In a uniform electron gas, the exchange operator acts on an electron with a strength that depends on its wave number $k$. A weak, slowly varying perturbation moves electrons only near the Fermi surface, $k=k_F$, so a local potential can replace the operator there. In the long-wavelength limit its value is $-k_F/\pi$ (atomic units).

For a modulation of finite wave number $q<2k_F$, states up to $q$ from the Fermi surface, on either side, contribute. The figure shows the amplitude $v(q)$ of the local cosine potential that produces the same first-order density change as a modulated exchange operator: the uniform-gas kernel, which links two points, multiplied by the cosine at their midpoint. The model gas is unpolarised, at zero temperature.

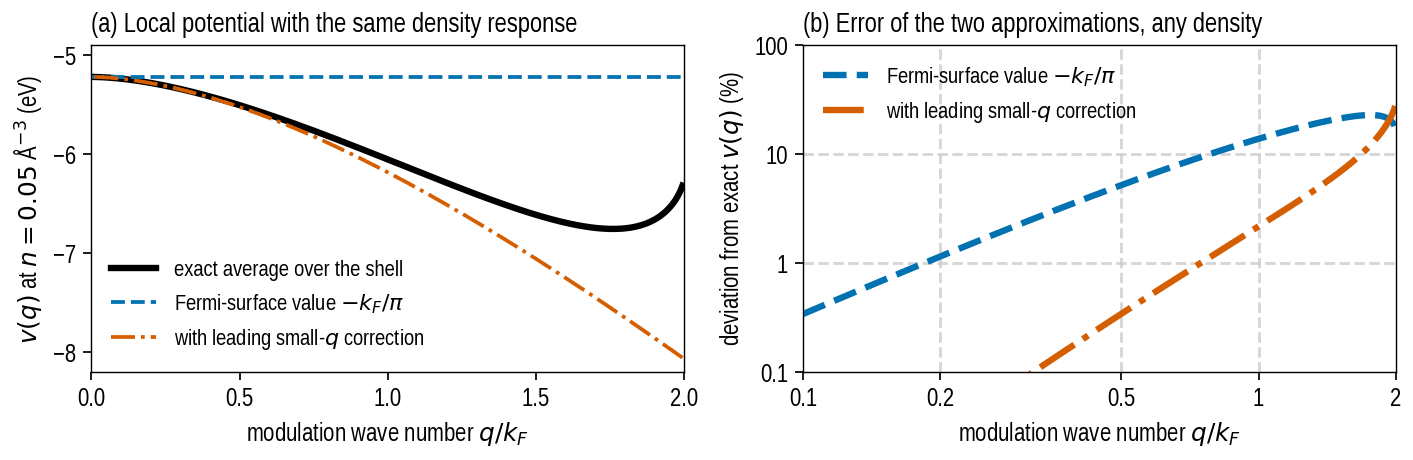

Panel (b) gives a length that is not plotted: the shortest modulation wavelength for which the Fermi-surface value is accurate to 1%. Let $x$ be the value of $q/k_F$ where the blue dashed curve meets the 1% line. Then

$$\lambda_{\min}=\frac{2\pi}{x\,k_F}.$$

At the density of panel (a), $k_F=1.14$ Å$^{-1}$, so $\lambda_{\min}=5.5\ \text{Å}/x$, or about 30 Å. This is some eleven times the typical electron spacing, $n^{-1/3}=2.7$ Å. Because panel (b) holds for any density, so does this ratio; an eightfold denser gas halves both lengths. The crossing of the orange curve, put into the same formula, gives the corresponding limit once the leading correction is included: about a quarter as long.

The blue curve also shows how slowly accuracy is gained. Halving $q$ from $0.2\,k_F$ to $0.1\,k_F$ reduces the error by a factor of about 3.4, where a purely quadratic error would fall by 4. The leading correction varies as $q^2\ln(1/q)$, because the slope of the exchange self-energy diverges logarithmically at $k_F$.

These lengths apply to a fixed exchange operator modulated at the midpoint. In the full optimised-effective-potential problem, the orbitals inside that operator respond too, which can change the error.